# Clear-field shadow of a particle on the mask

An opaque particle on the bare glass side of a mask lies out of focus. It hides part of the illumination cone from each pattern point beneath it, so it prints as a broad, shallow loss of intensity. For a flat opaque disc of diameter $D$, the fractional loss $\delta$ in a clear field obeys

$$
\delta\;\le\;\left(\frac{D}{2h\sin a}\right)^2,\qquad \sin a=\frac{\sigma\,\mathrm{NA}}{M},\qquad h=\frac{t}{n}.
$$

Here $t$ is the glass thickness, $n$ its refractive index and $h$ the air-equivalent distance. $\mathrm{NA}$ is the wafer-side numerical aperture, $M$ the reduction factor and $\sigma$ the partial coherence factor. The bound follows from ray optics. A separate wave calculation gives its right-hand side as the loss itself when the source is wide enough.

## Conventions and example

- The loss is $\delta=1-I/I_0$, where $I$ is the wafer intensity at the image of a chosen pattern point and $I_0$ is its value without the particle.
- A source point is labelled by the transverse direction cosines $\mathbf p=(p_x,p_y)$ of its plane wave in air at the mask. The source fills the disc $|\mathbf p|\le s$, with $s=\sin a$.
- "Uniform disc source" means that equal areas $d^2p$ contribute equally to $I_0$:

$$
dI_0=I_0\,\frac{d^2p}{\pi s^2}.
$$

- The vacuum wavelength is $\lambda$, and $k_0=2\pi/\lambda$.
- The particle is a flat disc in the outer glass surface, with area $A=\pi D^2/4$.

The example has $D=$ 200 µm, $t=$ 6.35 mm, $\lambda=$ 193 nm, $\mathrm{NA}=$ 1.35, $\sigma=$ 0.8 and $M=$ 4. The glass is a model medium with an assumed index $n=$ 1.5. These inputs give $s=$ 0.270 and $h=$ 4.23 mm.

## First derivation: counting blocked rays

The first route follows rays backwards from one pattern point and asks which source points the particle hides.

**Step 1: find where a ray crosses the outer surface.** Put the pattern point at the origin. Refraction at a flat surface conserves the transverse direction cosine multiplied by the index. A ray with $p=|\mathbf p|$ in air therefore has an angle $\theta'$ in the glass with $n\sin\theta'=p$. It crosses the outer surface at the lateral distance

$$
r=t\tan\theta'=\frac{t\,p}{\sqrt{n^2-p^2}}.
$$

Solving for $p$ gives

$$
p^2=\frac{n^2r^2}{t^2+r^2}.
$$

The rays that reach the pattern point thus fill a circular footprint on the outer surface, of radius

$$
r_s=\frac{t\,s}{\sqrt{n^2-s^2}}.
$$

**Step 2: find the weight of each surface element.** The azimuth of a ray is the same in both descriptions. The ratio of area elements is therefore

$$
\frac{d^2p}{d^2r}=\frac{d(p^2)}{d(r^2)}=\frac{n^2t^2}{(t^2+r^2)^2}.
$$

This weight is largest at $r=0$, where it equals $n^2/t^2=1/h^2$. The air-equivalent distance enters here: near the axis, glass of thickness $t$ spreads the source over the surface as an air gap of thickness $t/n$ would.

**Step 3: add up the blocked part.** The particle removes the source points whose rays cross it:

$$
\delta=\frac{1}{\pi s^2}\int_{\text{particle}\,\cap\,\text{footprint}}\frac{n^2t^2}{(t^2+r^2)^2}\,d^2r .
$$

Replace the weight by its largest value and the region of integration by the whole particle. Neither replacement can lower the integral, so

$$
\delta\le\frac{A}{\pi h^2s^2}=\left(\frac{D}{2hs}\right)^2 .
$$

This is the stated bound.

**Step 4: find the largest loss itself.** The weight falls as $r$ grows, so a disc of given area blocks most when it is centred on $r=0$. If it fits inside the footprint, the integral over $r^2$ from 0 to $D^2/4$ gives

$$
\delta_{\max}=\frac{n^2}{s^2}\,\frac{D^2/4}{t^2+D^2/4}
=\left(\frac{D}{2hs}\right)^2\frac{1}{1+D^2/(4t^2)} .
$$

The last factor is below 1 and approaches 1 when $D/t\to0$. The bound is therefore approached by a small centred particle.

In the example the bound is 0.76543 % and the centred loss is 0.76524 %.

## Second derivation: adding diffraction patterns

The second route uses no rays. It propagates a scalar wave past the particle for each source point and adds the resulting intensities, because different source points are mutually incoherent.

**Step 1: propagate through the glass.** Let $\chi(\mathbf x)$ be 1 on the particle and 0 elsewhere. Just behind the particle, the wave from source point $\mathbf p$ is

$$
e^{ik_0\mathbf p\cdot\mathbf x}\,[1-\chi(\mathbf x)],
$$

apart from a constant factor. With time dependence $e^{-i\omega t'}$, where $t'$ is time, a component of transverse wavevector $\mathbf q$ gains the phase $t\sqrt{n^2k_0^2-q^2}$ on its way to the pattern. To second order in $q$ this phase is

$$
nk_0t-\frac{t\,q^2}{2nk_0}=nk_0t-\frac{h\,q^2}{2k_0}.
$$

The first term is common to all components and drops out of the intensity. The second contains the glass through $h=t/n$ alone.

**Step 2: turn a tilt into a shift.** A component $\boldsymbol\kappa$ of $1-\chi$ has the total transverse wavevector $\mathbf q=\boldsymbol\kappa+k_0\mathbf p$. Its phase is

$$
-\frac{h}{2k_0}\,|\boldsymbol\kappa+k_0\mathbf p|^2
=-\frac{h\kappa^2}{2k_0}-h\,\boldsymbol\kappa\cdot\mathbf p-\frac{hk_0p^2}{2}.
$$

The first term is the diffraction found at normal incidence. The second displaces the pattern by $h\mathbf p$, and the third is constant for a given source point. The intensity at pattern position $\mathbf x$, relative to the clear field, is therefore $|V(\mathbf x-h\mathbf p)|^2$. Here $V=1-v$ is the normal-incidence field, and the Fourier transform of $v$ is

$$
\hat v(\boldsymbol\kappa)=\hat\chi(\boldsymbol\kappa)\,e^{-ih\kappa^2/(2k_0)},\qquad
\hat\chi(\boldsymbol\kappa)=\int\chi(\mathbf x)\,e^{-i\boldsymbol\kappa\cdot\mathbf x}\,d^2x .
$$

**Step 3: average over the source.** Let the lens transfer the intensity in the pattern plane to the wafer. With $\mathbf y=\mathbf x-h\mathbf p$ and $d^2p=d^2y/h^2$,

$$
\delta(\mathbf x)=\frac{1}{\pi h^2s^2}\int_{|\mathbf y-\mathbf x|<hs}\left[1-|V(\mathbf y)|^2\right]d^2y .
$$

The loss is the intensity missing from one diffraction pattern, collected over a disc of radius $hs$ and divided by the area of that disc.

**Step 4: find the total missing intensity.** Take the disc wide enough for the integral over it to be replaced by the integral over the whole plane. The integrand is

$$
1-|1-v|^2=2\,\mathrm{Re}\,v-|v|^2 .
$$

Its two terms are found separately.

- The integral of $v$ is $\hat v(0)$. It is understood as the limit $\varepsilon\to0$ of the integral with a weight $e^{-\varepsilon y^2}$. The propagation factor is 1 at $\boldsymbol\kappa=0$, so $\hat v(0)=\hat\chi(0)=A$.
- The propagation factor has modulus 1 at every $\boldsymbol\kappa$. Parseval's theorem then gives $\int|v|^2d^2y=\int\chi^2d^2y=A$, because $\chi^2=\chi$ for an opaque particle.

The total is therefore

$$
\int\left[1-|V|^2\right]d^2y=2\,\hat v(0)-A=A .
$$

**Step 5: insert the total.**

$$
\delta=\frac{A}{\pi h^2s^2}=\left(\frac{D}{2hs}\right)^2 .
$$

This equals the bound of the first derivation. Diffraction moves the missing intensity around the pattern plane but leaves its total equal to the particle's area.

### Why one source point is not enough

The two routes agree after the source average, not source point by source point. At the centre of the pattern, the Fresnel integral over the disc gives

$$
v(0)=\frac{k_0}{ih}\int_0^{D/2}e^{ik_0r^2/(2h)}\,r\,dr
=1-e^{ik_0D^2/(8h)} .
$$

Hence $V(0)=e^{ik_0D^2/(8h)}$ and $|V(0)|^2=1$. The source point whose ray passes through the centre of the particle delivers its full intensity in the wave calculation, whereas ray optics assigns it none. The integral over all source points restores the agreement.

## What each route assumes

Both routes assume a uniform disc source as defined above, a flat opaque particle, a clear pattern around the chosen point, and flat parallel glass surfaces.

**The ray route** also assumes that:

- light travels along rays, for which the condition is $D\gg\sqrt{\lambda h}$;
- the lens images every unblocked ray that reaches the pattern point.

It makes no small-angle approximation. The upper bound holds for any position of the particle. The formula for $\delta_{\max}$ further requires $D/2\le r_s$.

**The wave route** also assumes that:

- the field is scalar, and the phase in the glass may be cut off after the term in $q^2$;
- the source disc, projected to radius $hs$, collects the whole missing intensity of the diffraction pattern;
- the lens passes the light diffracted by the particle.

It does not use $D\gg\sqrt{\lambda h}$. That condition belongs to the ray picture, while the wave route needs a wide projected source.

The relevant scales in the example are:

| Quantity | Value |
|---|---|
| Fresnel length $\sqrt{\lambda h}$ | 28.6 µm |
| Particle diameter $D$ | 200 µm |
| Projected source radius $hs$ | 1143 µm |
| Diffraction angle scale $\lambda/D$ | 9.65 × 10⁻⁴ |
| Pupil margin $(1-\sigma)\mathrm{NA}/M$ | 0.0675 |

The diameter exceeds five Fresnel lengths. The edge of the projected source lies more than ten Fresnel lengths outside the edge of a centred particle. The pupil margin is more than ten times the diffraction angle scale.

## Using the result

### Keep the sine

The footprint has a definite radius, so it is tempting to divide the particle's area by the footprint's area. That treats the footprint as evenly lit. The weight $d^2p/d^2r$ of the first derivation shows that a source uniform in direction cosines lights its centre most strongly.

Similarly, writing $\tan a$ in place of $\sin a$ multiplies the bound by $\cos^2a$. In the example this gives 0.710 %, which is below the centred loss and so is not an upper bound.

### Shape of the shadow

For a particle small compared with $t$ and wholly inside the footprint, the weight is nearly constant across it. If the ray through its centre makes the angle $\theta'$ in the glass, then $t^2+r^2=t^2/\cos^2\theta'$ and

$$
\delta\simeq\left(\frac{D}{2hs}\right)^2\cos^4\theta' .
$$

With the particle halfway from the centre to the edge of the footprint, the full ray integral gives 0.753 %.

In the ray picture, a pattern point is affected if its lateral distance from the particle's centre is less than $r_s+D/2$. On the wafer this distance is divided by $M$, which gives a shadow radius of 315 µm. A sharp image of the particle would have a radius of $D/(2M)=$ 25 µm.

The fractional loss $\delta$ from the full ray integral is plotted against distance from the shadow's centre on the wafer, with $D=$ 200 µm, $t=$ 6.35 mm, $n=$ 1.5, $s=$ 0.270 and $M=$ 4 held fixed. It nearly reaches the bound at the centre and declines slowly across the shadow, far beyond the radius of a sharp image. It then drops to zero over a rim of width $D/M=$ 50 µm, where the particle only partly overlaps the footprint.

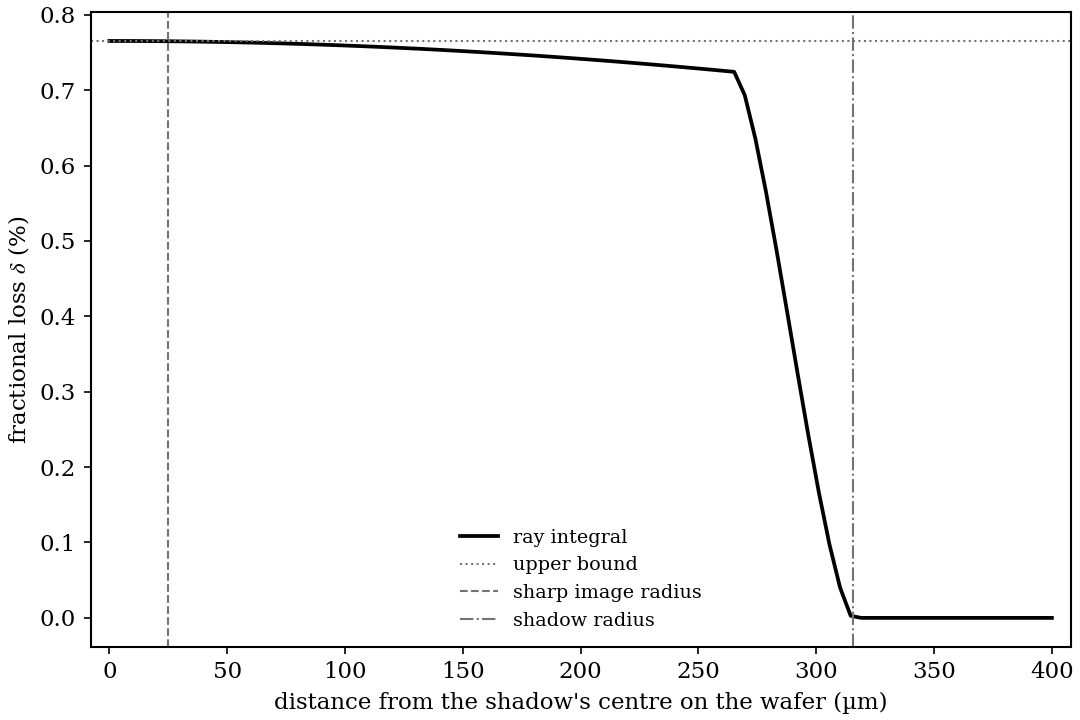

### Largest particle for a given loss

Solving the bound for $D$ gives a sufficient condition for keeping the loss at or below $\delta_0$:

$$
D\le 2hs\sqrt{\delta_0}.
$$

For an allowance of 0.5 %, this is 162 µm. The example particle is larger, and its centred loss exceeds the allowance.

### Several particles or other shapes

The ray bound depends on the particle through its area alone. For any flat opaque shape, or several that do not overlap,

$$
\delta\le\frac{A_{\mathrm{tot}}}{\pi h^2s^2},
$$

where $A_{\mathrm{tot}}$ is the total opaque area.

### Particle on a pellicle

For a particle on a pellicle, set $n=1$ and let $t=h$ be the stand-off in air, with the membrane treated as infinitely thin. The particle now blocks rays after they leave the pattern. For a given lateral offset this reverses the transverse direction cosines of the lost rays, $\mathbf p\to-\mathbf p$. The uniform disc source is unchanged by this reversal, so the ray formulas for $\delta$ still hold. In the wave route, refocusing on the pattern reverses the sign of the propagation phase. Its modulus and its value at $\boldsymbol\kappa=0$ are unchanged, so the total missing intensity is still $A$.

At a stand-off of 6 mm, the same particle has a bound of 0.381 %. This is lower than on the glass side, because the bound scales as $1/h^2$ and the air-equivalent distance through the glass is shorter than this stand-off.